# London orbitals and the Hückel ring susceptibility

A magnetic field enters the Hückel theory of a planar ring through the flux that the ring encloses. To first order in the field, a ring of $4n+2$ atoms with equal bonds and one $\pi$ electron per atom responds with a diamagnetic current. At a given number of atoms and a given resonance integral, this first-order induced moment is proportional to the square of the ring's area.

## Premises

SI units are used. The electron has charge $-e$, with $e>0$, and mass $m_e$. A uniform field $\mathbf B$ is described by the vector potential

$$\mathbf A(\mathbf r)=\tfrac12\,\mathbf B\times(\mathbf r-\mathbf G),$$

where the gauge origin $\mathbf G$ is arbitrary. Unless another direction is named, $\mathbf B=B\hat{\mathbf z}$.

1. **Geometry.** The $N\ge3$ atoms are fixed at the vertices $\mathbf R_j=(x_j,y_j,0)$ of a polygon of area $S$ that does not cross itself. The polygon need not be regular or convex. The index $j=0,\dots,N-1$ runs counterclockwise as seen from positive $z$ and is read modulo $N$.

2. **Independent electrons.** Each $\pi$ electron has the Hamiltonian
$$\hat H=\frac{(\mathbf p+e\mathbf A)^2}{2m_e}+V(\mathbf r),$$
with a local, field-independent potential $V$. Spin enters through the Pauli principle, which allows two electrons per orbital; the model contains no spin Zeeman term. The energy $E$ is the sum of the orbital energies of the electrons, and the magnetic moment along $z$ is $m=-dE/dB$.

3. **Basis.** Atom $j$ carries one real, normalised $p_z$ orbital $\phi_j$. The molecular orbitals are linear combinations of the London orbitals, also called gauge-including atomic orbitals,
$$\omega_j(\mathbf r)=\exp\!\left(-\frac{ie}{\hbar}\,\mathbf A_j\cdot\mathbf r\right)\phi_j(\mathbf r),\qquad \mathbf A_j=\mathbf A(\mathbf R_j).\tag{1}$$

4. **London approximation.** In the phase factor of an integral between atoms $j$ and $l$, the position $\mathbf r$ is replaced by the midpoint $(\mathbf R_j+\mathbf R_l)/2$. The integral that remains after this factor has been taken out is given its zero-field value.

5. **Hückel approximation with uniform bonds.** The zero-field overlap matrix is the unit matrix. The zero-field Hamiltonian matrix has the value $\alpha$ on the diagonal, the value $\beta<0$ between neighbours on the ring, and zero elsewhere.

## Statement

**Gauge origin.** Under premises 1–3 the Hamiltonian and overlap matrices are independent of $\mathbf G$. With premises 4 and 5 the element between neighbours is

$$H_{jl}=\beta\,e^{i\theta_{jl}},\qquad \theta_{jl}=\frac{e}{2\hbar}\,\mathbf B\cdot(\mathbf R_j\times\mathbf R_l).\tag{2}$$

**Levels.** Let $f$ be the flux through the ring in units of $h/e$. The orbital energies are

$$\varepsilon_k=\alpha+2\beta\cos\frac{2\pi(k+f)}{N},\qquad f=\frac{eBS}{h},\tag{3}$$

where $k$ runs over any $N$ consecutive integers.

**Energy.** For $N=4n+2$ atoms with $N$ electrons, $n\ge1$, and for $|f|<\tfrac12$, the ground state is a closed shell with energy

$$E=N\alpha+4\beta\,\frac{\cos(2\pi f/N)}{\sin(\pi/N)}.\tag{4}$$

**Moment and current.** To first order in the field, this closed shell has the induced moment

$$m=\xi B,\qquad \xi=-\frac{4|\beta|}{\sin(\pi/N)}\left(\frac{2\pi}{N}\right)^{2}\left(\frac{eS}{h}\right)^{2}.\tag{5}$$

The coefficient $\xi$ is the ring susceptibility (magnetizability) of one molecule for a perpendicular field. Every bond carries the same current $I=m/S$, counted positive when counterclockwise.

## Proof

### 1. Removal of the gauge origin

The vector $\mathbf A_l$ is constant, so for any differentiable function $u(\mathbf r)$ the product rule with $\mathbf p=-i\hbar\nabla$ gives

$$(\mathbf p+e\mathbf A)\,e^{-ie\mathbf A_l\cdot\mathbf r/\hbar}\,u
=e^{-ie\mathbf A_l\cdot\mathbf r/\hbar}\,\bigl[\mathbf p+e(\mathbf A-\mathbf A_l)\bigr]u .$$

The difference $\mathbf A-\mathbf A_l=\tfrac12\mathbf B\times(\mathbf r-\mathbf R_l)$ is the vector potential with its origin on atom $l$. Apply the identity twice, and use the fact that the local potential $V$ commutes with the phase factor:

$$\hat H\omega_l=e^{-ie\mathbf A_l\cdot\mathbf r/\hbar}\,\hat H_l\,\phi_l,\qquad
\hat H_l=\frac{\bigl[\mathbf p+\tfrac e2\,\mathbf B\times(\mathbf r-\mathbf R_l)\bigr]^2}{2m_e}+V .$$

Multiplication by $\omega_j^*$ and integration give the Hamiltonian matrix $H$ and the overlap matrix $\Omega$:

$$H_{jl}=\int e^{ie(\mathbf A_j-\mathbf A_l)\cdot\mathbf r/\hbar}\,\phi_j\,\hat H_l\,\phi_l\,d^3r,\qquad
\Omega_{jl}=\int e^{ie(\mathbf A_j-\mathbf A_l)\cdot\mathbf r/\hbar}\,\phi_j\,\phi_l\,d^3r .\tag{6}$$

The operator $\hat H_l$ does not contain $\mathbf G$, and neither does

$$\mathbf A_j-\mathbf A_l=\tfrac12\,\mathbf B\times(\mathbf R_j-\mathbf R_l).$$

Both matrices are therefore independent of the gauge origin. So are the orbital energies, which by the linear variational principle are the roots of $\det(H-\varepsilon\Omega)=0$. Premises 4 and 5 have not been used so far.

### 2. The phase of a bond

The vector potential in $\hat H_l$ has zero divergence, so the two cross terms of the square are equal, and

$$\hat H_l=\hat H^{(0)}+\frac{e}{2m_e}\,\mathbf B\cdot\mathbf L_l+\frac{e^2}{8m_e}\,\bigl|\mathbf B\times(\mathbf r-\mathbf R_l)\bigr|^2 .$$

Here $\hat H^{(0)}$ is the zero-field Hamiltonian and $\mathbf L_l=(\mathbf r-\mathbf R_l)\times\mathbf p$. Premise 4 replaces $\hat H_l$ by $\hat H^{(0)}$ in (6). For a field along $z$ the term in $\mathbf L_l$ gives zero on $\phi_l$, because a $p_z$ orbital is symmetric about the $z$ direction through its atom. The term that this replacement removes is then the last one, the local diamagnetic term centred on atom $l$.

At the midpoint of the bond the phase in (6) takes the value

$$\theta_{jl}=\frac{e}{4\hbar}\,\bigl[\mathbf B\times(\mathbf R_j-\mathbf R_l)\bigr]\cdot(\mathbf R_j+\mathbf R_l)
=\frac{e}{4\hbar}\,\mathbf B\cdot\bigl[(\mathbf R_j-\mathbf R_l)\times(\mathbf R_j+\mathbf R_l)\bigr],$$

where the second form follows from the cyclic property of the triple product. The last cross product equals $2\,\mathbf R_j\times\mathbf R_l$, which gives the phase stated in (2).

Since $\theta_{jj}=0$, premise 5 now yields $\Omega_{jl}=\delta_{jl}$, $H_{jj}=\alpha$, and $H_{jl}=\beta e^{i\theta_{jl}}$ for neighbours. This proves (2). The matrix $H$ is Hermitian because $\theta_{lj}=-\theta_{jl}$.

### 3. The sum of the phases

For a field along $z$,

$$\theta_{j,j+1}=\frac{eB}{\hbar}\cdot\frac{x_jy_{j+1}-x_{j+1}y_j}{2}.$$

The second factor is the signed area of the triangle formed by the coordinate origin and the atoms $j$ and $j+1$. By the shoelace formula, these signed areas add up to $S$ for a counterclockwise polygon that does not cross itself, wherever the origin lies in its plane. Hence

$$\sum_{j=0}^{N-1}\theta_{j,j+1}=\frac{eBS}{\hbar}=2\pi f .\tag{7}$$

### 4. Equal phases on all bonds

The individual phases depend on the shape of the ring and on the coordinate origin. They can be made equal by rephasing the basis. Define

$$\eta=\frac{2\pi f}{N}=\frac{eBS}{N\hbar},\qquad \gamma_0=0,\qquad \gamma_{j+1}=\gamma_j+\eta-\theta_{j,j+1},$$

and put $\omega_j'=e^{i\gamma_j}\omega_j$. One circuit of the ring gives $\gamma_N=N\eta-2\pi f=0$ by (7). Thus $\gamma_N=\gamma_0$, and the definition is consistent on the bond that closes the ring.

The change of basis is unitary and preserves the eigenvalues. It leaves the diagonal elements equal to $\alpha$ and turns each bond element into

$$H'_{j,j+1}=e^{-i\gamma_j}\,\beta e^{i\theta_{j,j+1}}\,e^{i\gamma_{j+1}}=\beta e^{i\eta}.$$

At given $N$, $\alpha$ and $\beta$, the spectrum therefore depends on the field and on the shape of the polygon through the single number $f$.

### 5. The levels

For a molecular orbital $\sum_j c_j\omega_j'$ the eigenvalue equations are

$$\alpha c_j+\beta e^{i\eta}c_{j+1}+\beta e^{-i\eta}c_{j-1}=\varepsilon c_j,\qquad c_{j+N}=c_j .$$

Their coefficients do not depend on $j$. Insert

$$c_j=N^{-1/2}\,e^{2\pi ikj/N},\tag{8}$$

which is periodic for integer $k$. Division by $c_j$ gives

$$\varepsilon_k=\alpha+\beta\left[e^{i(2\pi k/N+\eta)}+e^{-i(2\pi k/N+\eta)}\right]
=\alpha+2\beta\cos\!\left(\frac{2\pi k}{N}+\eta\right),$$

which is (3). The vectors (8) for $N$ consecutive values of $k$ are orthonormal, so they exhaust the spectrum.

### 6. The closed shell and its energy

Let $N=4n+2$, and label the levels by $k=-n,\dots,3n+1$. Because $n+\tfrac12=N/4$, the condition $|f|<\tfrac12$ divides them into two groups.

- For $k=-n,\dots,n$ the angle $2\pi(k+f)/N$ lies strictly between $-\pi/2$ and $\pi/2$. The cosine is positive and, since $\beta<0$, these $2n+1$ levels lie below $\alpha$.
- For $k=n+1,\dots,3n+1$ the angle lies strictly between $\pi/2$ and $3\pi/2$, and these $2n+1$ levels lie above $\alpha$.

The $4n+2$ electrons fill the first group and leave the second empty. The highest filled level has the cosine of $2\pi(n+|f|)/N$, and the lowest empty level has the cosine of $2\pi(n+1-|f|)/N$. These angles are $\pi/2\mp\pi(1-2|f|)/N$, so the gap is

$$\Delta=4|\beta|\,\sin\frac{\pi(1-2|f|)}{N}.\tag{9}$$

It is positive for $|f|<\tfrac12$ and closes at $|f|=\tfrac12$, which fixes the range of (4).

The gap narrows from both sides as the flux splits the highest filled pair of levels, $k=\pm4$, and the lowest empty pair, $k=5$ and $k=13$, drawn here from (3) against $f$ for $N=18$. At $f=\pm\tfrac12$ a filled and an empty level cross at $\varepsilon=\alpha$, and beyond these points the closed shell of (4) is no longer the ground state.

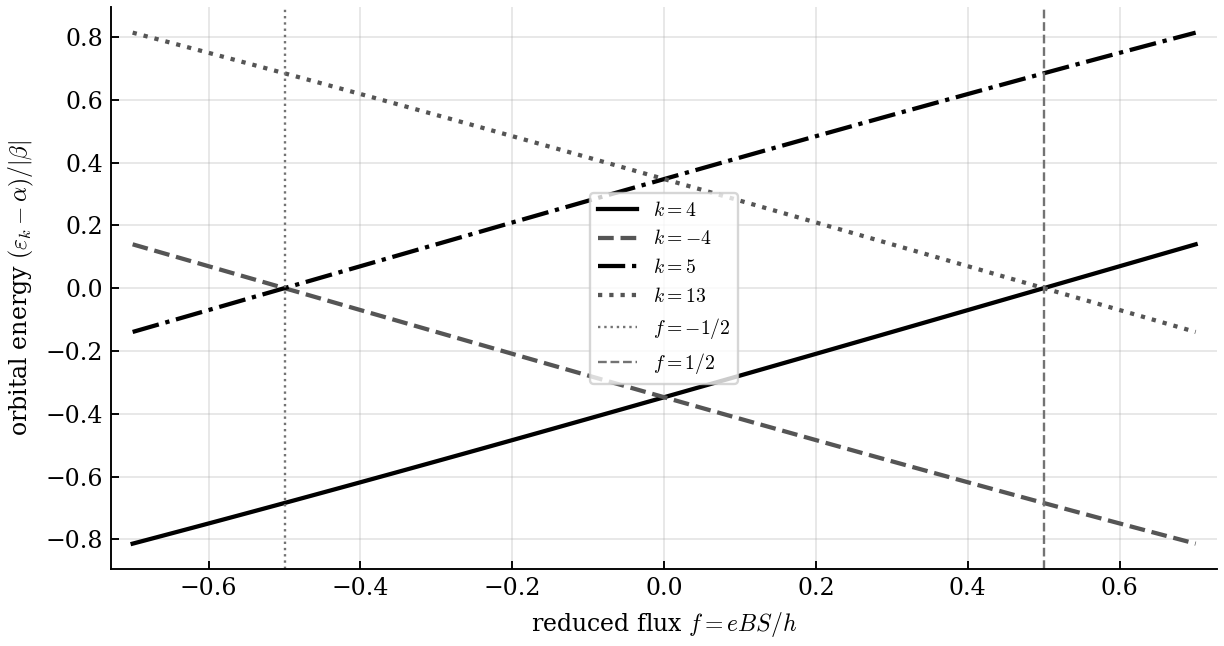

With two electrons in each filled level,

$$E=N\alpha+4\beta\sum_{k=-n}^{n}\cos\!\left(\frac{2\pi k}{N}+\eta\right).$$

To evaluate the sum, use

$$2\sin\frac{\pi}{N}\,\cos\!\left(\frac{2\pi k}{N}+\eta\right)
=\sin\!\left(\frac{(2k+1)\pi}{N}+\eta\right)-\sin\!\left(\frac{(2k-1)\pi}{N}+\eta\right).$$

On summation over $k$ the intermediate terms cancel in pairs. Since $(2n+1)\pi/N=\pi/2$, the two end terms give $\sin(\eta+\pi/2)-\sin(\eta-\pi/2)=2\cos\eta$. Therefore

$$\sum_{k=-n}^{n}\cos\!\left(\frac{2\pi k}{N}+\eta\right)=\frac{\cos\eta}{\sin(\pi/N)},\tag{10}$$

and (4) follows.

### 7. The induced moment

Differentiate (4), using $d\eta/dB=eS/(N\hbar)$ and $\beta=-|\beta|$:

$$m=-\frac{dE}{dB}=-4|\beta|\,\frac{eS}{N\hbar}\,\frac{\sin\eta}{\sin(\pi/N)}.\tag{11}$$

Because $eS/(N\hbar)=(2\pi/N)(eS/h)$, this can be written as

$$m=\xi B\,\frac{\sin\eta}{\eta},$$

with $\xi$ as given in (5). The limit $\eta\to0$ proves (5). The inequality $0\le1-\sin\eta/\eta\le\eta^2/6$ bounds the relative departure of (11) from the linear law by $\eta^2/6$. Since $\xi<0$, the moment opposes the field: the ring is diamagnetic.

### 8. The bond current

In the orthonormal basis, the time-dependent Schrödinger equation $i\hbar\,\dot c_j=\sum_l H'_{jl}c_l$ gives

$$\frac{d|c_j|^2}{dt}=\frac{2}{\hbar}\sum_l\operatorname{Im}\bigl(c_j^*H'_{jl}c_l\bigr).$$

The term with index $l$ changes sign when $j$ and $l$ are exchanged, and it is the rate at which probability flows from $l$ to $j$. The probability flow from $j$ to $j+1$ is thus the negative of the term $l=j+1$. Multiplication by the charge $-e$ gives the electric current of one electron in the level $k$:

$$I_k=\frac{2e}{\hbar}\operatorname{Im}\bigl(c_j^*H'_{j,j+1}c_{j+1}\bigr)
=\frac{2e\beta}{N\hbar}\,\sin\!\left(\frac{2\pi k}{N}+\eta\right).$$

This is the same on every bond. Differentiation of (10) with respect to $\eta$ shows that the sines of the filled levels add up to $\sin\eta/\sin(\pi/N)$. With two electrons per level,

$$I=2\sum_{k=-n}^{n}I_k=-\frac{4e|\beta|}{N\hbar}\,\frac{\sin\eta}{\sin(\pi/N)}.\tag{12}$$

Comparison with (11) gives $m=IS$, which completes the proof. To first order in the field, $I=\xi B/S$, and for $B>0$ the current runs clockwise.

## Consequences

### Orientational average

Equation (2) holds for any direction of $\mathbf B$ under the same premises. Each vector $\mathbf R_j\times\mathbf R_l$ points along $z$, so the phases contain the component $B_z$ alone. If the field makes an angle $\vartheta$ with the ring normal, the linear moment is $\xi|\mathbf B|\cos\vartheta$ along the normal, and its projection on the field is $\xi|\mathbf B|\cos^2\vartheta$. The average of $\cos^2\vartheta$ over all directions is $\tfrac13$. For non-interacting, randomly oriented rings, the ring contribution to the molar SI susceptibility is therefore

$$\chi_{\mathrm m}=\tfrac13\,\mu_0N_A\,\xi ,\tag{13}$$

where $\mu_0$ is the vacuum permeability and $N_A$ the Avogadro constant.

### Ring-current shielding

One further premise connects the current with nuclear shielding: the current $I$ flows as a filament along the straight bonds, and its field follows from the Biot–Savart law.

Let $\mathbf P$ be a point in the ring plane that is not on a bond. For the bond from $j$ to $j+1$, put $\mathbf a=\mathbf R_j-\mathbf P$, $\mathbf b=\mathbf R_{j+1}-\mathbf P$ and $\mathbf w=\mathbf b-\mathbf a$, and let $a$ and $b$ be the lengths of $\mathbf a$ and $\mathbf b$. A point of the bond lies at $\mathbf a+t\mathbf w$ relative to $\mathbf P$, with $0\le t\le1$. The numerator of the Biot–Savart integrand is $\mathbf w\,dt\times(-\mathbf a-t\mathbf w)=(\mathbf a\times\mathbf b)\,dt$, so the bond produces the field

$$\frac{\mu_0I}{4\pi}\,(\mathbf a\times\mathbf b)\int_0^1\frac{dt}{|\mathbf a+t\mathbf w|^3}.$$

This vanishes if $\mathbf a\times\mathbf b=0$. Otherwise the integrand has the antiderivative

$$\frac{\mathbf w\cdot(\mathbf a+t\mathbf w)}{|\mathbf a\times\mathbf b|^2\,|\mathbf a+t\mathbf w|},$$

and the integral equals $(a+b)(ab-\mathbf a\cdot\mathbf b)/(ab\,|\mathbf a\times\mathbf b|^2)$. Use $|\mathbf a\times\mathbf b|^2=(ab-\mathbf a\cdot\mathbf b)(ab+\mathbf a\cdot\mathbf b)$ and add the bonds:

$$B_z^{\mathrm{ind}}=\frac{\mu_0I}{4\pi}\,g(\mathbf P),\qquad
g(\mathbf P)=\sum_{\text{bonds}}\frac{(\mathbf a\times\mathbf b)_z\,(a+b)}{ab\,(ab+\mathbf a\cdot\mathbf b)}.\tag{14}$$

The shielding tensor is defined by $\mathbf B^{\mathrm{ind}}=-\boldsymbol\sigma\,\mathbf B$ to first order in the field. Field components in the ring plane drive no current, so $\sigma_{xx}=\sigma_{yy}=0$. With $I=\xi B/S$, the isotropic ring-current shielding is

$$\sigma=\tfrac13\,\sigma_{zz}=-\frac{\mu_0\,\xi\,g(\mathbf P)}{12\pi S}.\tag{15}$$

Since $\xi<0$, the shielding has the sign of $g$.

## Illustration: planar [18]annulene with uniform bonds

Take $N=18$, so that $n=4$. The model has an assumed carbon–carbon bond length $d$ of 0.14 nm, an assumed carbon–hydrogen distance $d_{\mathrm H}$ of 0.11 nm and an assumed resonance integral $\beta$ of −2.5 eV. All results below are those of this model.

The assumed shape is the outline of seven fused regular hexagons, one in the centre and six around it. Three consecutive carbon atoms lie at

$$(2d,\;0),\qquad\left(\tfrac52d,\;\tfrac{\sqrt3}{2}d\right),\qquad\left(2d,\;\sqrt3\,d\right),$$

and the others follow by rotations through multiples of $\pi/3$ about the origin. For the three bonds that start at these atoms, $x_jy_{j+1}-x_{j+1}y_j$ equals $\sqrt3\,d^2$, $\tfrac32\sqrt3\,d^2$ and $\sqrt3\,d^2$. The bond phases are thus unequal, and step 4 of the proof applies. The shoelace formula gives

$$S=6\cdot\tfrac12\cdot\tfrac72\sqrt3\,d^2=\tfrac{21}{2}\sqrt3\,d^2,$$

which is 0.356 nm².

In a perpendicular field of 10 T the reduced flux $f$ is 8.62 × 10⁻⁴, inside the range $|f|<\tfrac12$. The gap (9) is 1.73 eV. The bound $\eta^2/6$ on the relative departure from linear response is 1.5 × 10⁻⁸. Equations (5) and (11)–(13) give the following values.

| Quantity | Value |
|---|---|
| Ring susceptibility $\xi$ | −8.35 × 10⁻²⁷ J/T² |
| Induced moment $m$ | −8.35 × 10⁻²⁶ J/T |
| Ring current $I$ | −234 nA |
| Current per unit field $\xi/S$ | −23.4 nA/T |
| Molar susceptibility $\chi_{\mathrm m}$ | −2.11 × 10⁻⁹ m³/mol |

Each hydrogen atom is placed in the ring plane so that the three bonds at its carbon atom make equal angles. Six hydrogen atoms then lie inside the polygon and twelve outside, and the members of each set are equivalent by symmetry. Equations (14) and (15) give the shieldings.

| Point $\mathbf P$ | Coordinates | $g$ (nm⁻¹) | $\sigma$ (ppm) |
|---|---|---|---|
| Ring centre | $(0,\,0)$ | 18.9 | 14.8 |
| Inner proton | $(2d-d_{\mathrm H},\,0)$ | 24.4 | 19.0 |
| Outer proton | $\left(\tfrac52d+d_{\mathrm H},\,\tfrac{\sqrt3}{2}d\right)$ | −7.65 | −5.97 |

The induced field opposes the applied field at the inner protons and reinforces it at the outer protons. In this model the ring current therefore shields the inner protons and deshields the outer ones, and it separates their isotropic shieldings by 25.0 ppm.